# Appendix A. Interstitial decay length from two buried markers: a wrong attempt and its repair

## A.1 Premises and readings

A float-zone silicon wafer with two buried boron marker layers undergoes wet oxidation at 1000 °C. The decay length of the injected self-interstitials is to be found from the diffusion enhancements of the markers, within the following model.

1. The sample fills $z \ge 0$. Depth is measured from the oxidising interface, which is treated as stationary. The temperature is uniform, and concentrations stay bounded as $z\to\infty$.
2. The interstitial concentration is $C_I$, and an asterisk marks an equilibrium value. The supersaturation is $s = C_I/C_I^* - 1$. Oxidation holds it at $s(0)=s_0>0$.
3. Interstitials have a constant diffusivity $D_I$ and are captured in the bulk at the net rate $k\,(C_I-C_I^*)$ per unit volume, with constant $k>0$. Their profile is steady.
4. Vacancies are held at equilibrium, $C_V=C_V^*$.
5. Each marker is thin, samples $s$ at one depth and does not disturb it. Both markers have the same equilibrium boron diffusivity $D^*$, of which the same fraction $f_I$, with $0<f_I\le 1$, is carried by interstitials. Each part of the boron diffusivity $D$ is proportional to the concentration of its defect.

By premise 3, diffusion balances capture, $D_I\,C_I''=k\,(C_I-C_I^*)$, where a prime denotes $d/dz$. Division by $kC_I^*$ gives

$$L^2 s''=s,\qquad L=\sqrt{D_I/k}, \tag{A1}$$

which defines the decay length $L$. By premises 4 and 5, the enhancement $E=D/D^*$ is

$$E=f_I\frac{C_I}{C_I^*}+(1-f_I)\frac{C_V}{C_V^*}=1+f_I\,s. \tag{A2}$$

The markers lie at $z_1$ = 2 µm and $z_2$ = 12 µm, with spacing $\Delta z=z_2-z_1$. Their steady enhancements are taken to be $E_1$ = 5 and $E_2$ = 2. These readings are made up, so the lengths obtained from them describe the model sample and are not properties of float-zone silicon.

## A.2 The wrong attempt

**This attempt contains a faulty line, and its answer is wrong.**

The bounded solution of (A1) is

$$s(z)=s_0\,e^{-z/L}. \tag{W1}$$

The interstitials cause the enhancement, so the attempt gives the enhancement the same exponential form. With $L_w$ denoting the length inferred in this way,

$$E(z)=E(0)\,e^{-z/L_w}. \tag{W2}$$

The prefactor cancels between the two markers, leaving $E_1/E_2=e^{\Delta z/L_w}$, or

$$L_w=\frac{\Delta z}{\ln(E_1/E_2)}. \tag{W3}$$

The readings give $L_w$ = 10.9 µm **(wrong)**.

## A.3 The symptom

**The fitted curve predicts retarded diffusion where interstitials are in excess.** The curve (W2) through the two readings falls to $E=1$ at the finite depth

$$z_\times=z_1+L_w\ln E_1,$$

which is 19.6 µm. For a third marker at $z_3=z_2+\Delta z$, that is at 22 µm, it predicts an enhancement of 0.80. At still greater depth it tends to zero, which would make boron immobile in the undisturbed bulk. Yet (W1) gives $s>0$ at every depth, so (A2) requires $E>1$, with $E\to1$ as $z\to\infty$. The attempt contradicts its own first line.

**The inferred length depends on the strength of the source.** Equation (A1) is linear and homogeneous. Multiplying $s_0$ by a factor $\lambda>0$ therefore multiplies $s$, and with it $E-1$, by $\lambda$ at every depth, while $L=\sqrt{D_I/k}$ stays the same. For $\lambda$ = 0.5 the readings become 3.0 and 1.5, and (W3) returns 14.4 µm in place of 10.9 µm. A length that changes at fixed $D_I$ and $k$ cannot be the $L$ of (A1).

## A.4 The faulty line

Line (W1) is correct, and (W3) follows from (W2). The fault is in **(W2)**, which treats $E$ as proportional to $s$. According to (A2), $E$ is the sum of a decaying term $f_I s$ and a constant 1. The constant is the equilibrium diffusion that continues without any injection, and it does not cancel in the ratio $E_1/E_2$.

Substituting $s=(E-1)/f_I$ into (A1) gives the equation that the enhancement obeys:

$$L^2E''-E+1=0. \tag{A3}$$

Inserting (W2) into the left side leaves

$$\left(\frac{L^2}{L_w^2}-1\right)E(0)\,e^{-z/L_w}+1.$$

This remainder tends to 1 at large depth for every positive $L_w$. No choice of $L_w$ or $E(0)$ therefore makes (W2) a solution.

## A.5 The mended derivation

The general solution of (A1) is $s=Ae^{-z/L}+Be^{z/L}$. Boundedness in the deep sample requires $B=0$, and the surface condition gives $A=s_0$. By (A2), the quantity that decays exponentially is the excess enhancement:

$$E(z)-1=f_I\,s_0\,e^{-z/L}. \tag{A4}$$

Both markers share the prefactor $f_I s_0$. It is nonzero, so it cancels in the ratio of the excesses:

$$\frac{E_1-1}{E_2-1}=e^{\Delta z/L}.$$

Taking the logarithm gives, under premises 1 to 5,

$$\boxed{L=\frac{z_2-z_1}{\ln\left[(E_1-1)/(E_2-1)\right]}} \tag{A5}$$

for any $f_I>0$. For $f_I=0$, both enhancements would equal 1 and would carry no information on $L$.

The readings give $L$ = **7.21 µm**. They also fix the product $f_I s_0=(E_1-1)\,e^{z_1/L}$ at 5.28. They do not fix its two factors separately, since these enter (A4) through their product.

Both symptoms are now removed. The profile (A4) stays above 1 and tends to 1 at large depth, and a source factor $\lambda$ cancels in (A5). For the equally spaced third marker, the excesses form a geometric sequence:

$$E_3-1=\frac{(E_2-1)^2}{E_1-1}.$$

This gives $E_3$ = 1.25. Applied to the second and third markers, (A5) returns 7.21 µm again, whereas (W3) returns 21.3 µm. A third marker thus distinguishes the two formulas without any knowledge of $f_I$ or $s_0$.

The mended and the wrong profile both pass through the two readings but separate beyond the second marker: the mended one approaches $E=1$ from above, while the wrong one crosses that line at 19.6 µm. The curves show the enhancement against depth from (A4), with $L$ = 7.21 µm and $f_I s_0$ = 5.28, and from (W2), with $L_w$ = 10.9 µm. At the third marker, $z_3$ = 22 µm, they lie on opposite sides of equilibrium, at 1.25 and 0.80 respectively.

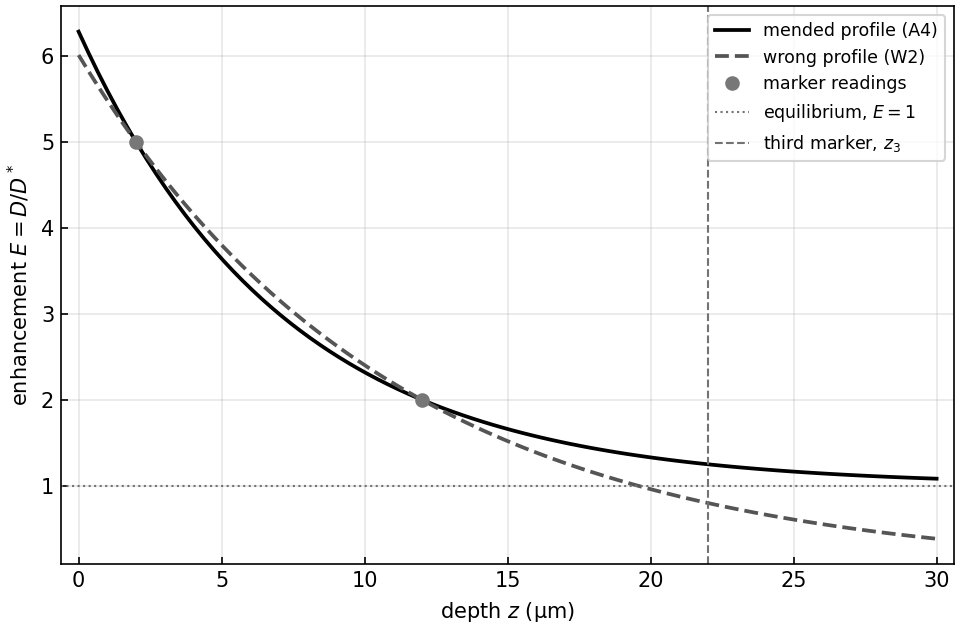

## A.6 Size of the error

Define the relative error as $\varepsilon=L_w/L-1$. Dividing (W3) by (A5) gives

$$\varepsilon=\frac{\ln\left[(E_1-1)/(E_2-1)\right]}{\ln(E_1/E_2)}-1. \tag{A6}$$

Its sign and bounds follow from the logarithmic slope of (A4),

$$-\frac{d\ln E}{dz}=\frac1L\left(1-\frac1E\right).$$

The integral of the left side from $z_1$ to $z_2$ is $\ln(E_1/E_2)=\Delta z/L_w$, so

$$\frac{L}{L_w}=\frac{1}{\Delta z}\int_{z_1}^{z_2}\left(1-\frac{1}{E(z)}\right)dz. \tag{A7}$$

Because $E$ falls strictly from $E_1$ to $E_2>1$, this mean lies between $(E_2-1)/E_2$ and $(E_1-1)/E_1$. Taking reciprocals and subtracting 1 gives

$$\frac{1}{E_1-1}<\varepsilon<\frac{1}{E_2-1}. \tag{A8}$$

Under interstitial injection the slip therefore overestimates the decay length. For the boron markers, the wrong value of 10.9 µm exceeds the correct 7.21 µm by 3.7 µm. This is an error of **51 %**, between the bounds of 25 % and 100 % set by (A8). A capture rate inferred from $k=D_I/L^2$ at known $D_I$ comes out too small, at $(L/L_w)^2$ = 0.44 times its correct value.

The table keeps the depths and the bulk parameters fixed and scales the surface supersaturation by $\lambda$.

| $\lambda$ | Enhancement at $z_1$ | Enhancement at $z_2$ | $L$ from (A5), µm | $L_w$ from (W3), µm | $\varepsilon$, % |
|---|---|---|---|---|---|
| 10 | 41.0 | 11.0 | 7.21 | 7.60 | 5 |
| 1 | 5.0 | 2.0 | 7.21 | 10.9 | 51 |
| 0.5 | 3.0 | 1.5 | 7.21 | 14.4 | 100 |
| 0.1 | 1.4 | 1.1 | 7.21 | 41.5 | 475 |

With $E_1$ and $E_2$ denoting the unscaled readings, the upper bound in (A8) becomes $1/[\lambda(E_2-1)]$, so the error vanishes as $\lambda\to\infty$. As $\lambda\to0$, the logarithm in (W3) equals $\lambda(E_1-E_2)$ to first order in $\lambda$, so

$$L_w\simeq\frac{\Delta z}{\lambda\,(E_1-E_2)}.$$

The wrong length thus grows without bound as the injection weakens, while (A5) returns the same $L$ for every $\lambda>0$.